## Growth law for silicide precipitates and its response to changed conditions

Consider a model of chromium silicide growth in silicon at 650 °C. A fixed number $N$ of equal spherical precipitates per volume grows from negligible initial size. The premises are:

- Diffusion of dissolved metal, with coefficient $D$, controls the growth.
- The dissolved concentration at each precipitate surface is the solubility $c_s$, independent of radius.
- The precipitates are far apart compared with their radii, and the concentration profile around each is quasi-steady.
- The metal concentration $c_p$ inside the silicide is constant and far above the initial dissolved concentration $c_0$.

### The law

Let $c(t)$ be the mean dissolved concentration, taken as the value far from a precipitate of radius $r$. The steady profile at distance $\rho$ from its centre is $c-(c-c_s)r/\rho$, so the metal current into the precipitate is $4\pi Dr(c-c_s)$. Hence

$$\frac{dc}{dt}=-4\pi NDr\,(c-c_s).$$

Let $\Delta=c_0-c_s$ be the precipitable metal and $W=(c_0-c)/\Delta$ the precipitated fraction of it. Metal conservation gives $\tfrac{4\pi}{3}Nc_pr^3=\Delta W$, so $r=r_fW^{1/3}$, where $r_f$ is the final radius. Therefore

$$\frac{dW}{dt}=k\,W^{1/3}(1-W),\qquad k=4\pi NDr_f,\qquad r_f=\left(\frac{3\Delta}{4\pi Nc_p}\right)^{1/3}.$$

For $W\ll1$, the growing solution is $W=(2kt/3)^{3/2}=(8\pi NDr_ft/3)^{3/2}$. For any $W$, the substitution $u=W^{1/3}$ gives $kt=G(u)$ with

$$G(u)=\int_0^u\frac{3v\,dv}{1-v^3}=-\ln(1-u)+\tfrac12\ln(1+u+u^2)-\sqrt3\arctan\frac{2u+1}{\sqrt3}+\frac{\sqrt3\,\pi}{6}.$$

### Question

The reference anneal has these assumed parameters:

- $D$ = 3 × 10⁻⁸ cm²/s and $N$ = 10¹⁰ cm⁻³
- $c_0$ = 10¹⁴ cm⁻³ and $c_s$ = 10¹³ cm⁻³
- $c_p$ = 3 × 10²² cm⁻³

How do the half-time $t_{1/2}$, at which $W=1/2$, and the fraction $W$ after 200 s respond to each of the following changes, made separately?

1. $N$ is made eight times as large, with the same $c_0$.
2. $c_0$ is doubled, with the same $N$.
3. The anneal temperature is lowered to 600 °C, with the same $N$, $c_0$ and $c_p$. The assumed activation energies are 1 eV for $D$ and 2 eV for $c_s$, each entering as $\exp(-E/k_BT)$ with a constant prefactor.

### Reasoning

Since $W$ depends on the parameters through $kt$ alone, each half-time varies as $1/k$. Inserting $r_f$ into $k$ displays every dependence:

$$k=D\left(\frac{48\pi^2N^2\Delta}{c_p}\right)^{1/3}.$$

**More precipitates.** Each one receives an eighth of the metal, so $r_f$ halves. The rate $k\propto Nr_f$ becomes four times as large, and the half-time falls to a quarter. The early fraction, proportional to $k^{3/2}$, becomes eight times as large.

**More chromium.** The precipitable metal $\Delta$ grows by the factor 2.11. The final radius and $k$ grow by its cube root, so the half-time becomes shorter. The early fraction grows by the square root of the same factor.

**Lower temperature.** Two effects compete. Slower diffusion lowers $k$, while lower solubility raises $\Delta$. Because $\Delta$ cannot exceed $c_0$, the second effect can raise $k$ by at most the factor $[c_0/(c_0-c_s)]^{1/3}$ = 1.04, with $c_s$ taken at the reference temperature. Diffusion multiplies $k$ by 0.487. The product of these two factors is below 1, so precipitation slows down.

### Calculation

The half-time is $t_{1/2}=G(2^{-1/3})/k$, with $G(2^{-1/3})$ = 1.23. The fraction after 200 s follows from the root $u$ of $G(u)=kt$ and $W=u^3$.

The reference anneal is compared with the three separately changed anneals through the full solution $W(t)$, with $c_p$ = 3 × 10²² cm⁻³ throughout and all other unchanged parameters at their reference values. The curve for the larger $N$ reaches $W=1/2$ first, shortly before the vertical line at 200 s, and the curve for the lower temperature reaches it last. Doubling $c_0$ shifts the curve only moderately towards shorter times.

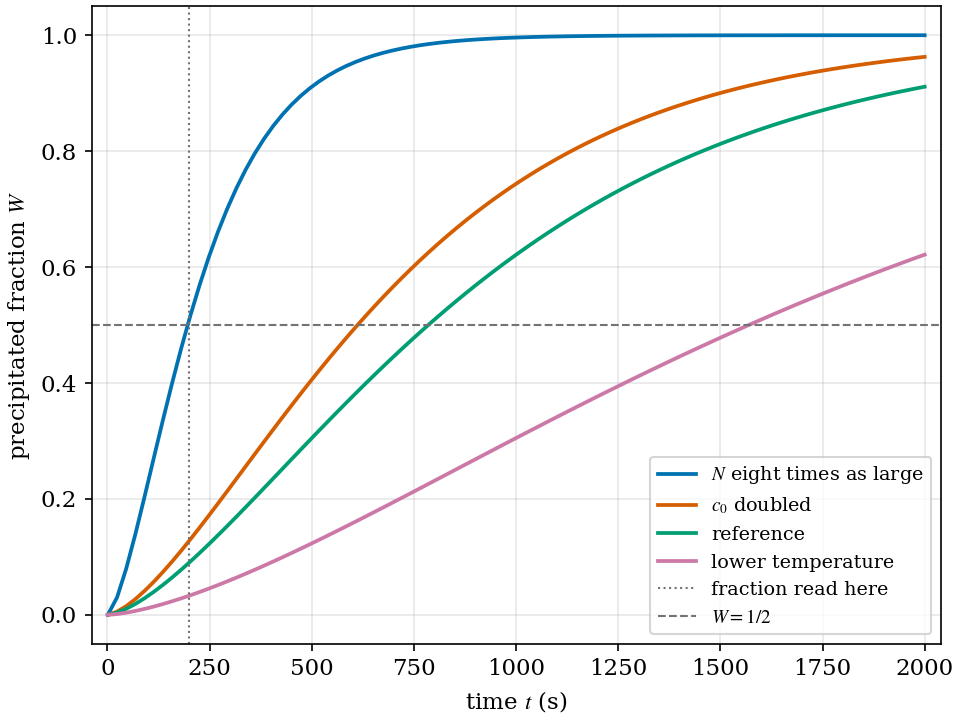

| Case | $r_f$ (nm) | $1/k$ (s) | $t_{1/2}$ (s) | $W$ after 200 s |
|---|---|---|---|---|
| Reference | 4.15 | 639 | 785 | 0.0902 |
| $N$ eight times as large | 2.08 | 160 | 196 | 0.509 |
| $c_0$ doubled | 5.33 | 498 | 612 | 0.128 |
| Anneal at 600 °C | 4.27 | 1280 | 1570 | 0.0331 |

The factors relative to the reference compare the early law with the full solution:

| Change | Factor in $k$ | Factor in $W$, early law | Factor in $W$, full solution |
|---|---|---|---|
| $N$ eight times as large | 4 | 8 | 5.65 |
| $c_0$ doubled | 1.28 | 1.45 | 1.42 |
| Anneal at 600 °C | 0.500 | 0.354 | 0.367 |

The signs agree with the reasoning. The difference between the last two columns comes from depletion of dissolved metal. Expanding the integrand gives

$$\frac{G(u)}{u^2}=\frac32+\frac{3u^3}{5}+\cdots,$$

with positive coefficients throughout. The ratio of the full $W$ to its early-law value, $[3u^2/(2G)]^{3/2}$, therefore decreases as precipitation advances. An accelerating change thus raises $W$ by less than the early law predicts, and a slowing change lowers it by less.

The assumed parameters also meet the spacing premise. With $R_c=(3/4\pi N)^{1/3}$ as the radius of the volume per precipitate, $r_f/R_c=(\Delta/c_p)^{1/3}$, which is at most 0.00185 in the four cases.